# Zhang–Rice singlet and d⁸ satellite of a CuO₄ plaquette: from line positions back to Δ, U and t_pd

**The problem.** Photoemission from a model chain of Li₂CuO₂ type, built from edge-sharing CuO₄ plaquettes, leaves two holes on one plaquette. The readings below are made for this exercise and rounded as data are. Binding energies are counted from an arbitrary common zero, and each line carries its spin label.

| Final state | Binding energy (eV) |
|---|---|
| lowest singlet, $E_1$ | 0.90 |
| triplet, $E_t$ | 3.72 |
| middle singlet, $E_2$ | 7.67 |
| highest singlet, $E_3$ | 11.10 |

Each position has an independent standard error $\sigma$ = 0.02 eV, rounding included. The intensity of the highest singlet divided by that of the lowest is 1.0 ± 0.1. Find the charge-transfer energy $\Delta$, the repulsion $U$ and the hopping $t_{pd}$, with their errors.

**Conventions.** Energies are hole energies. A hole in the Cu $d_{x^2-y^2}$ orbital $d$ has energy 0, and one in the ligand orbital $L$ of the same $b_{1g}$ symmetry has energy $\Delta$. Two holes in $d$ repel with $U$; two holes on oxygen do not repel ($U_{pp}=0$). Other $d$ orbitals and oxygen–oxygen hopping are left out of the model, and $0<\Delta<U$.

## Comment 1. "Take a single plaquette"

Why may a plaquette that shares oxygens with its neighbours be treated alone? Let the plaquettes be coplanar squares with Cu at the centres and O at the corners. The two Cu–O bonds at a shared oxygen then meet at a right angle. The oxygen $p$ orbital pointing to one Cu is therefore perpendicular to the bond to the other.

Reflect in the plane that contains this second bond and the plaquette normal. The $d_{x^2-y^2}$ orbital of the second Cu, with lobes along its bonds, is even. The perpendicular $p$ orbital is odd, so the hopping between them vanishes. With nearest-neighbour Cu–O hopping and no repulsion between plaquettes, each plaquette has its own closed $b_{1g}$ problem.

## Comment 2. "T = 2t_pd"

The four bond-directed oxygen orbitals couple to $d$ with amplitudes $t_{pd}(1,-1,1,-1)$ in a suitable phase convention. The normalised combination of matching symmetry is $L=\tfrac12(p_1-p_2+p_3-p_4)$. Its coupling is
$$T=4\cdot\tfrac12\,t_{pd}=2t_{pd}.$$
Reversing the sign of $L$ reverses that of $T$, so we take $T>0$.

## Comment 3. "The couplings are √2 T, and the triplet is unmixed"

Write the hopping as $T\sum_\sigma(d_\sigma^\dagger L_\sigma+L_\sigma^\dagger d_\sigma)$, where the operators create and remove holes. Acting on $d^8=d_\uparrow^\dagger d_\downarrow^\dagger|0\rangle$, it moves either hole:
$$T\,(L_\uparrow^\dagger d_\downarrow^\dagger+d_\uparrow^\dagger L_\downarrow^\dagger)|0\rangle=\sqrt2\,T\,|d^9L\rangle .$$
Here $|d^9L\rangle$ is the normalised singlet. The two equal paths give the factor $\sqrt2$, and the same count holds between $d^9L$ and $d^{10}L^2$.

In the triplet state $d_\uparrow^\dagger L_\uparrow^\dagger|0\rangle$, a hop would put two holes of equal spin into one orbital, which the Pauli principle forbids. The triplet stays at energy $\Delta$. Both holes have $b_{1g}$ symmetry, so their product is $A_{1g}$ and the state is $^3A_{1g}$.

Count energies from the triplet and set $A=U-\Delta$. In the order $d^8,\ d^9L,\ d^{10}L^2$ the singlet matrix is
$$M=\begin{pmatrix}A&\sqrt2T&0\\ \sqrt2T&0&\sqrt2T\\ 0&\sqrt2T&\Delta\end{pmatrix}.$$

## Comment 4. "The parameters follow from the levels"

No fit is needed. The characteristic equation of $M$ is
$$\lambda^3-U\lambda^2+(A\Delta-4T^2)\lambda+2T^2U=0 .$$
Its roots are the measured differences $\lambda_i=E_i-E_t$, here -2.82, 3.95 and 7.38 eV. Comparing coefficients gives, in turn,
$$U=\lambda_1+\lambda_2+\lambda_3,\qquad 2T^2=-\frac{\lambda_1\lambda_2\lambda_3}{U},$$
$$P\equiv\Delta(U-\Delta)=\lambda_1\lambda_2+\lambda_1\lambda_3+\lambda_2\lambda_3+4T^2 .$$

The readings yield $U$ = 8.51 eV, $T$ = 2.198 eV and $P$ = 16.52 eV². The last relation is quadratic in $\Delta$:
$$\Delta_\mp=\tfrac12\left(U\mp\sqrt{U^2-4P}\right).$$
The candidates are 3.00 eV and 5.51 eV. They add up to $U$, so exchanging them exchanges $\Delta$ with $U-\Delta$. This swaps the outer diagonal elements of $M$ and leaves all its eigenvalues unchanged. The four line positions cannot decide between the candidates.

## Comment 5. "The upper line is the d⁸ satellite"

This is a statement about weight, and the intensity ratio supplies what the positions lack. Assume sudden emission from the Cu $d$ orbital alone, with one matrix element for all lines.

Before emission, the single hole is in $\alpha d+\beta L$, with energy
$$\varepsilon=\frac\Delta2-\sqrt{\frac{\Delta^2}{4}+T^2},\qquad \frac\beta\alpha=\frac{\varepsilon}{T},\qquad \alpha^2+\beta^2=1 .$$
Emission adds a second hole in $d$. If its spin is opposite to that of the first, the singlet part of the new state is, up to an overall sign,
$$\alpha\,|d^8\rangle+\frac{\beta}{\sqrt2}\,|d^9L\rangle .$$

The first and third rows of $M$ give an eigenvector proportional to $\left(\sqrt2T/(\lambda_i-A),\,1,\,\sqrt2T/(\lambda_i-\Delta)\right)$. Projecting on it, we find
$$I_i=\frac{\left[\beta+2T\alpha/(\lambda_i-A)\right]^2}{2N_i},\qquad N_i=1+\frac{2T^2}{(\lambda_i-A)^2}+\frac{2T^2}{(\lambda_i-\Delta)^2}.$$

Since $\beta/\alpha$ is negative, the two terms in the bracket add for the lowest singlet, where $\lambda_1-A<0$. They oppose each other for a level above $A$.

At the central values, $\Delta_-$ gives $I_3/I_1$ = 1.00, which agrees with the reading within its error. The other candidate gives 0.12, more than five reading errors away. We therefore take $\Delta=\Delta_-$, which means $U>2\Delta$. The highest singlet then has a $d^8$ weight of 0.65, more than one half, and so earns its name.

## Comment 6. "To second order"

The middle row of $M$, with the outer components eliminated, gives
$$\lambda=\frac{2T^2}{\lambda-A}+\frac{2T^2}{\lambda-\Delta}.$$
Let the lowest singlet lie at $\lambda=-s$, with $s>0$. Then
$$s=\frac{2T^2}{U-\Delta+s}+\frac{2T^2}{\Delta+s}.$$
Dropping $s$ from the denominators gives the second-order stabilisation
$$s_2=2T^2\left[\frac1\Delta+\frac1{U-\Delta}\right].$$
The premise is that $s$ is small against both $\Delta$ and $U-\Delta$. Restoring $s$ enlarges both denominators, hence $s<s_2$. The next term of the expansion shows the same sign:
$$s=s_2-2T^2s_2\left[\frac1{\Delta^2}+\frac1{(U-\Delta)^2}\right]+O(T^6).$$

For the inferred parameters, $s_2$ = 4.98 eV, while the readings give $s$ = 2.82 eV. Using the second-order formula backwards, with $\Delta$ and $U$ as found, would return $T$ = 1.65 eV. This is too small by more than ten times the error of $T$ derived in Comment 8. The inversion therefore has to use the cubic.

The stabilisation $s$ of the lowest singlet below the triplet is plotted against $T$, from the cubic and to second order, with $\Delta$ = 3.00 eV and $U$ = 8.51 eV held fixed. The two curves agree at small $T$ and separate as $T$ grows, with the second-order one above. The horizontal line marks the value from the readings; it meets the second-order curve at $T$ = 1.65 eV and the full one only at 2.20 eV.

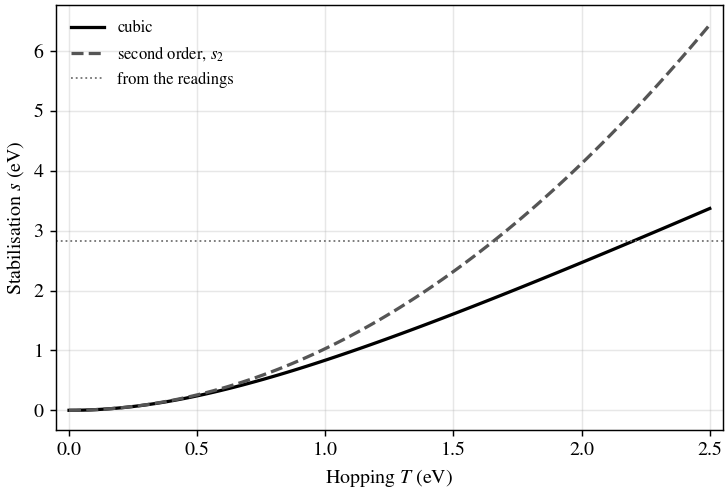

## Comment 7. "The satellite is pushed up"

Pushed up from where? The reference is the unmixed $d^8$ level at $A=U-\Delta$ above the triplet. Call the left side of the cubic $p(\lambda)$. At that level,
$$p(A)=-2T^2(A-\Delta)=-2T^2(U-2\Delta).$$
This is negative for $U>2\Delta$, while $p(\lambda)\to+\infty$ for large $\lambda$. A root therefore lies above $A$, whatever the size of $T$.

If $\sqrt2T$ is small against $\Delta$, $U-\Delta$ and $U-2\Delta$, second order gives
$$\lambda_3\simeq U-\Delta+\frac{2T^2}{U-\Delta}.$$
In the present case, the cubic puts the satellite 1.87 eV above the unmixed level.

## Comment 8. "Errors follow by differentiation"

They do, but the three $\lambda_i$ are not independent, because all contain the reading $E_t$. Let a parameter $Q$ have derivatives $q_i=\partial Q/\partial\lambda_i$. Then
$$\delta Q=\sum_i q_i\,\delta E_i-\Big(\sum_i q_i\Big)\delta E_t .$$
With independent errors of equal size, to first order,
$$\sigma_Q^2=\sigma^2\left[\sum_i q_i^2+\Big(\sum_i q_i\Big)^2\right].$$

*For U.* All $q_i=1$, so $\sigma_U=\sqrt{3+9}\,\sigma=2\sqrt3\,\sigma$. Treating the $\lambda_i$ as independent, each with error $\sqrt2\,\sigma$, would give $\sqrt6\,\sigma$, too small by a factor $\sqrt2$.

*For T.* The logarithm of $2T^2=-\lambda_1\lambda_2\lambda_3/U$ gives
$$\frac{\partial T}{\partial\lambda_i}=\frac T2\left(\frac1{\lambda_i}-\frac1U\right).$$

*For Δ.* Differentiating $\Delta^2-U\Delta+P=0$ gives $(U-2\Delta)\,\delta\Delta=\delta P-\Delta\,\delta U$, and therefore
$$\frac{\partial\Delta}{\partial\lambda_i}=\frac{U-\lambda_i-\Delta+4T^2\left(1/\lambda_i-1/U\right)}{U-2\Delta}.$$

For the three levels in ascending order, the last derivatives are -0.31, 1.66 and -0.60. The middle singlet has the largest, so its position deserves the most care.

The divisor $U-2\Delta$ is the distance between the two candidates of Comment 4. As they merge, the middle level tends to $\lambda_2=\Delta=U/2$, and its numerator tends to $2T^2/\Delta$, which is not zero. The derivative diverges, and the first-order treatment needs shifts that are small against this distance.

## Comment 9. "The answer"

- $U$ = 8.51 ± 0.07 eV
- $\Delta$ = 3.00 ± 0.04 eV
- $T$ = 2.198 ± 0.013 eV
- $t_{pd}=T/2$ = 1.099 ± 0.006 eV

The errors of $U$ and $\Delta$ are correlated. For the unmixed $d^8$ position $U-\Delta$, use the derivatives $1-\partial\Delta/\partial\lambda_i$ in the formula for $\sigma_Q$. The result is 5.51 ± 0.06 eV, a smaller error than adding those of $U$ and $\Delta$ in quadrature would give.

The three level differences fix the three parameters up to the exchange of $\Delta$ with $U-\Delta$. The intensity ratio selects the candidate, and its agreement in size with the value computed for $\Delta_-$ is a check of the model.